# Can I read the trapped charge in a SiC channel from the ratio of Hall to field-effect mobility?

## Question

I am modelling the electron inversion channel of an NO-annealed 4H-SiC Si-face MOSFET at 300 K. All parameters of the model are assumed values:

- The drift mobility $\mu$ depends on the free electron density $n$ (per area) through
$$\frac1\mu=\frac{n_0}{\mu_1 n}+\frac{n}{n_0\mu_2},$$
with $n_0$ = 10¹² cm⁻², $\mu_1$ = 40 cm²/(V s) and $\mu_2$ = 400 cm²/(V s).
- The Hall factor is constant, $r_H$ = 1.2.
- The free electrons occupy one two-dimensional band with a constant density of states $D_2$ = 5 × 10¹⁴ cm⁻² eV⁻¹, spin and valleys included.
- The interface traps have a flat density $D_{it}$ = 3 × 10¹³ cm⁻² eV⁻¹ on both sides of the Fermi level, and they are in equilibrium with the channel.

At two gate biases I get this:

| $n$ (cm⁻²) | Hall mobility (cm²/(V s)) | field-effect mobility (cm²/(V s)) |
|---|---|---|
| 2 × 10¹² | 68.6 | 57.5 |
| 5 × 10¹² | 68.6 | 27.5 |

The Hall mobility is the same in both rows, yet the field-effect mobility is lower in the second. I wanted to blame trapping, but in my model the traps take a smaller share of the added charge at the higher density. Which relation connects the two mobilities? I would like to see it derived in two ways, one of which starts from what the electrons do after the gate voltage changes.

## Answer

The relation is

$$\boxed{\;\mu_{FE}=\frac{\mu+n\,\dfrac{d\mu}{dn}}{1+\dfrac{dn_t}{dn}},\qquad \mu=\frac{\mu_H}{r_H}\;}$$

Here $n_t$ is the density of trapped electrons and $\mu_H$ the Hall mobility. The denominator describes trapping. The numerator describes how the added charge changes the mobility of all the free electrons, and this is the part that separates your two rows.

### Definitions and signs

Let $q>0$ be the elementary charge. The densities $n$ and $n_t$ are positive numbers of electrons per area. The channel has length $L$ and width $W$, and the drain voltage $V_D$ is so small that $n$ is uniform along the channel. Contact resistance is left out. The drain current is then

$$I_D=\frac WL\,\sigma V_D,\qquad \sigma=qn\mu .$$

The gate charge per area $Q_G$ balances the charge on the semiconductor side. With a fixed oxide charge $Q_f$ and a density $n_{dep}$ of ionised acceptors in the depletion layer,

$$Q_G+Q_f=q\,(n+n_t+n_{dep}).$$

I hold $n_{dep}$ fixed, so that added gate charge is shared between free and trapped electrons:

$$dQ_G=q\,(dn+dn_t).$$

The field-effect mobility is the change of sheet conductivity per added gate charge:

$$\mu_{FE}\equiv\frac{L}{WV_D}\frac{dI_D}{dQ_G}=\frac{d\sigma}{dQ_G}.$$

In terms of the transconductance $g_m=dI_D/dV_G$ and the gate capacitance per area $C_G=dQ_G/dV_G$, taken along the same slow sweep, this is $\mu_{FE}=Lg_m/(WC_GV_D)$.

If you divide by the oxide capacitance $C_{ox}$ instead of $C_G$, you get $\mu_{FE}\,C_G/C_{ox}$. The gate voltage is a constant plus $\psi_s+Q_G/C_{ox}$, where $\psi_s$ is the surface potential, so this extra factor equals

$$\frac{C_G}{C_{ox}}=1-\frac{d\psi_s}{dV_G}.$$

Finally, the Hall density is $n_H=n/r_H$ and the Hall mobility is $\mu_H=\sigma/(qn_H)=r_H\mu$. The product $n_H\mu_H=n\mu$ does not contain $r_H$.

I abbreviate

$$\lambda=\frac{dn_t}{dn},\qquad s=\frac{d\ln\mu}{d\ln n}=\frac n\mu\frac{d\mu}{dn}.$$

Both derivatives are taken along the gate sweep. If trapped electrons scatter the free ones, the accompanying change of $n_t$ is therefore included in $d\mu/dn$.

### Derivation 1: compare two settled points of the sweep

This route uses terminal quantities and needs no picture of the scattering or of the capture process.

Take two neighbouring gate voltages and wait at each until the current is steady. Between them the free density changes from $n$ to $n+\Delta n$, the trapped density from $n_t$ to $n_t+\Delta n_t$, and the drift mobility from $\mu$ to $\mu+\Delta\mu$.

The conductivity changes by

$$\Delta\sigma=q\big[(n+\Delta n)(\mu+\Delta\mu)-n\mu\big]
=q\big[\mu\,\Delta n+(n+\Delta n)\,\Delta\mu\big].$$

The first term is the conduction of the added free electrons at the old mobility. The second is the change of mobility, felt by every free electron now present.

The gate charge that had to be supplied is

$$\Delta Q_G=q\,(\Delta n+\Delta n_t).$$

Divide the first expression by the second, and then divide numerator and denominator by $q\,\Delta n$:

$$\frac{\Delta\sigma}{\Delta Q_G}=\frac{\mu+(n+\Delta n)\,\dfrac{\Delta\mu}{\Delta n}}{1+\dfrac{\Delta n_t}{\Delta n}} .$$

This holds for a finite step. Now let $\Delta n\to0$. The quotients become derivatives, and $n+\Delta n$ becomes $n$:

$$\mu_{FE}=\frac{\mu+n\,d\mu/dn}{1+dn_t/dn}=\mu\,\frac{1+s}{1+\lambda}.$$

The division requires $1+\lambda\neq0$. This is satisfied when the trapped density does not fall as the free density rises, because then $\lambda\ge0$.

### Derivation 2: follow a small gate step in time

This route starts from a rate equation for the traps and a force balance for the free electrons. The mobility comes out of the force balance, and the sharing of charge comes out of the rates.

**The step.** The channel is in a steady state under a lateral field of magnitude $F$. At $t=0$ a small gate step draws $\delta N$ extra electrons per area into the channel from the contacts. They arrive free. The gate charge is then held constant, so the total stays fixed:

$$\delta n(t)+\delta n_t(t)=\delta N .$$

**The traps.** Let $G(n,n_t)$ be the capture rate minus the emission rate per area, so that $dn_t/dt=G$. Near the initial steady state define

$$a=\frac{\partial G}{\partial n}>0,\qquad b=-\frac{\partial G}{\partial n_t}>0 .$$

The signs say that more free electrons mean more capture, and that fuller traps mean less net capture. To first order in the step,

$$\frac{d\,\delta n_t}{dt}=a\,\delta n-b\,\delta n_t=a\,\delta N-(a+b)\,\delta n_t .$$

With $\delta n_t(0)=0$ the solution is

$$\delta n_t(t)=\frac{a}{a+b}\,\delta N\left[1-e^{-(a+b)t}\right],\qquad
\delta n(t)=\frac{b+a\,e^{-(a+b)t}}{a+b}\,\delta N .$$

At late times the free share is $b/(a+b)=1/(1+a/b)$.

The ratio $a/b$ is the slope $\lambda$. Along the curve of steady states $G(n,n_t(n))=0$, and differentiating this gives $a-b\,dn_t/dn=0$. Hence $a/b=dn_t/dn=\lambda$, and

$$\delta n(\infty)=\frac{\delta N}{1+\lambda},\qquad \delta n_t(\infty)=\frac{\lambda\,\delta N}{1+\lambda}.$$

As a concrete case take one trap level of density $N_t$ with $G=kn(N_t-n_t)-kn_1n_t$, where $k$ and $n_1$ are constants. The steady state is $n_t=N_tn/(n+n_1)$, whose slope is $N_tn_1/(n+n_1)^2$. The rates are $a=k(N_t-n_t)=kN_tn_1/(n+n_1)$ and $b=k(n+n_1)$, and their ratio is the same slope.

**The free electrons.** Let $m$ be the effective mass along the channel and $v$ the mean drift speed. The momentum per area is $P=mnv$. The field supplies momentum at the rate $qnF$, and collisions remove it at the rate $\Gamma P$:

$$\frac{dP}{dt}=qnF-\Gamma(n,n_t)\,P .$$

I count capture in $\Gamma$, because a captured electron gives up its drift momentum and is re-emitted with zero mean drift. The argument $n$ in $\Gamma$ allows for screening and for a changing confinement, and the argument $n_t$ allows for scattering by trapped charge.

Momentum is assumed to settle fast compared with the trapping time $1/(a+b)$. Setting $dP/dt=0$ gives

$$\Gamma v=\frac{qF}{m},\qquad \mu=\frac vF=\frac{q}{m\Gamma}.$$

The right-hand side of the first equation does not change in the step. Its first-order variation is therefore $\Gamma\,\delta v+v\,\delta\Gamma=0$, or

$$\delta v=-\frac v\Gamma\left(\Gamma_n\,\delta n+\Gamma_t\,\delta n_t\right),\qquad
\Gamma_n=\frac{\partial\Gamma}{\partial n},\quad \Gamma_t=\frac{\partial\Gamma}{\partial n_t}.$$

**The current.** The current per width is $j=qnv$, so $\delta j=q(v\,\delta n+n\,\delta v)$. The conductivity change is $\delta j/F$ and the added gate charge is $q\,\delta N$. Their quotient is a time-dependent field-effect mobility:

$$M(t)=\frac{\delta j}{qF\,\delta N}
=\mu\left[\left(1-\frac{n\Gamma_n}{\Gamma}\right)\frac{\delta n(t)}{\delta N}-\frac{n\Gamma_t}{\Gamma}\,\frac{\delta n_t(t)}{\delta N}\right].$$

Insert the late-time shares:

$$M(\infty)=\frac{\mu}{1+\lambda}\left[1-\frac n\Gamma\left(\Gamma_n+\lambda\Gamma_t\right)\right].$$

Along the steady states $\mu=q/(m\Gamma)$ has the derivative

$$\frac{d\mu}{dn}=-\frac{\mu}{\Gamma}\left(\Gamma_n+\lambda\Gamma_t\right),$$

and the bracket becomes $1+(n/\mu)\,d\mu/dn$. Therefore

$$M(\infty)=\frac{\mu+n\,d\mu/dn}{1+\lambda}=\mu_{FE}.$$

This route also gives the response before the traps act. Once the momentum has settled but $\delta n_t$ is still zero,

$$M(0^+)=\mu+n\left(\frac{\partial\mu}{\partial n}\right)_{n_t}.$$

The derivative here is at fixed trapped charge. It differs from the $d\mu/dn$ of the slow sweep by $\lambda\,(\partial\mu/\partial n_t)_n$. A fast pulse thus removes the denominator and, when trapped charge scatters, changes the numerator as well.

### What each route assumes

**Both routes** assume a uniform channel at small drain voltage, no contact resistance, a fixed oxide charge and a fixed depletion charge. If the depletion charge moves too, the charge balance gives the denominator $1+dn_t/dn+dn_{dep}/dn$.

**Derivation 1** assumes that $n_t$ and $\mu$ are single-valued, differentiable functions of $n$ along the sweep. It makes no statement about why they have their values. Traps that stay frozen during the sweep are covered with $\lambda=0$.

**Derivation 2** assumes more:

- The gate charge is held constant after the step.
- The step is small enough for linear equations, and the traps obey a rate equation with $a,b>0$, so that the channel relaxes to a new steady state.
- Momentum loss is described by one average rate $\Gamma$, and one effective mass applies along the channel. The average belongs to the electron distribution set up by the lateral field alone, so this balance does not predict $r_H$.
- Momentum settles faster than the traps fill. This is used for $M(t)$ at intermediate times. The end value needs just the final steady state.

For several trap levels, each exchanging electrons with the channel at its own rates $a_i$ and $b_i$, the final balance is $a_i\,\delta n=b_i\,\delta n_{t,i}$. Summing over the levels gives $\lambda=\sum_i a_i/b_i$. This is the form that applies to your continuous $D_{it}$.

### Your two rows

**Mobility slope.** Your mobility law gives

$$s=\mu\left(\frac{n_0}{\mu_1n}-\frac{n}{n_0\mu_2}\right),\qquad
\mu+n\frac{d\mu}{dn}=\frac{2n_0\mu^2}{\mu_1n}.$$

The slope vanishes at $n=n_0\sqrt{\mu_2/\mu_1}$ = 3.16 × 10¹² cm⁻², where the mobility peaks. Your rows lie on opposite sides of the peak. The product of their densities equals $n_0^2\mu_2/\mu_1$, which exchanges the two terms of $1/\mu$ and leaves the mobility unchanged. It also reverses the sign of $s$.

**Trap slope.** For a constant density of states the free density is

$$n=D_2k_BT\,\ln\!\left(1+e^{\eta}\right),$$

where $\eta$ is the Fermi level above the band bottom in units of $k_BT$. Raising the Fermi level by $dE_F$ adds

$$dn=D_2\frac{e^\eta}{1+e^\eta}\,dE_F=D_2\left(1-e^{-n/(D_2k_BT)}\right)dE_F .$$

With trap energies fixed relative to the band bottom, the flat trap distribution gains $dn_t=D_{it}\,dE_F$. The quotient is

$$\lambda=\frac{D_{it}}{D_2\left(1-e^{-n/(D_2k_BT)}\right)} .$$

It falls as $n$ rises, as you noticed. The numbers of the model are:

| quantity | first row | second row |
|---|---|---|
| $\mu$ (cm²/(V s)) | 57.1 | 57.1 |
| $s$ | 0.429 | −0.429 |
| $\lambda$ | 0.419 | 0.187 |
| $\mu_{FE}$ (cm²/(V s)) | 57.5 | 27.5 |

As a check without the formula, I changed the total density $n+n_t$ of the first row by ±6.46 × 10⁹ cm⁻², solved for the Fermi level each time, and divided the change of $n\mu$ by the change of $n+n_t$. The result is 57.5 cm²/(V s). The same procedure in the second row gives 27.5 cm²/(V s).

**Why the rows differ.** Subtracting $\mu$ from the result gives

$$\mu_{FE}-\mu=\mu\,\frac{s-\lambda}{1+\lambda}.$$

In the first row $s$ exceeds $\lambda$, so the field-effect mobility lies above the drift mobility although traps take part of the charge. In the second row $s$ is negative: each added free electron slows down all the others, and this lowers $\mu_{FE}$ even though the trapped share is smaller.

This effect of the mobility slope shows when the Hall and field-effect mobilities are plotted against $n$ at 300 K, with $D_{it}$ = 3 × 10¹³ cm⁻² eV⁻¹ and, for comparison, with no traps and the same mobility law. The Hall mobility is equal at your two densities, while $\mu_{FE}$ falls steeply between them even without traps. Trapping lowers the field-effect curve further, and it does so more at the first density than at the second.

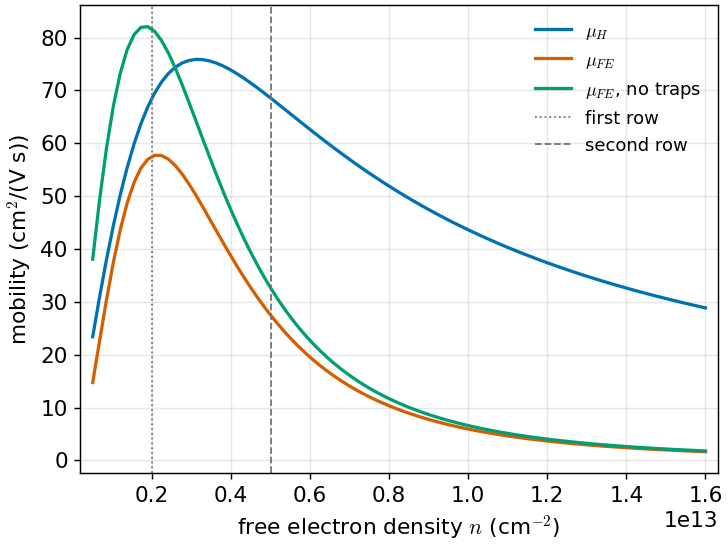

**What the ratio tells you.** Suppose you blamed the whole ratio on trapping and wrote $\lambda'=\mu_H/\mu_{FE}-1$. In terms of the true slopes this is

$$\lambda'=r_H\,\frac{1+\lambda}{1+s}-1 .$$

It gives 0.192 in the first row, where the model has 0.419, and 1.49 in the second, where the model has 0.187. The estimate is too low in one row and too high in the other. So the ratio by itself does not give the trapped charge.

### Getting the trap slope from Hall data

Measure $n_H$ and $\mu_H$ along the sweep, together with $Q_G$. For constant $r_H$, substitute $n=r_Hn_H$ and $\mu=\mu_H/r_H$ in the result:

$$\mu_{FE}=\frac{\mu_H+n_H\,d\mu_H/dn_H}{r_H+dn_t/dn_H}.$$

The numerator now contains measured quantities, and the Hall factor has moved to the denominator beside the trap term. The charge balance gives that term directly:

$$\frac{dn_t}{dn_H}=\frac1q\frac{dQ_G}{dn_H}-r_H .$$

If you set $r_H=1$ here, the inferred trap slope is shifted by $r_H-1$, which is 0.200 in your model. Mobility and gate-charge data along the sweep fix the sum $r_H+dn_t/dn_H$. An independent value of $r_H$ separates its two parts.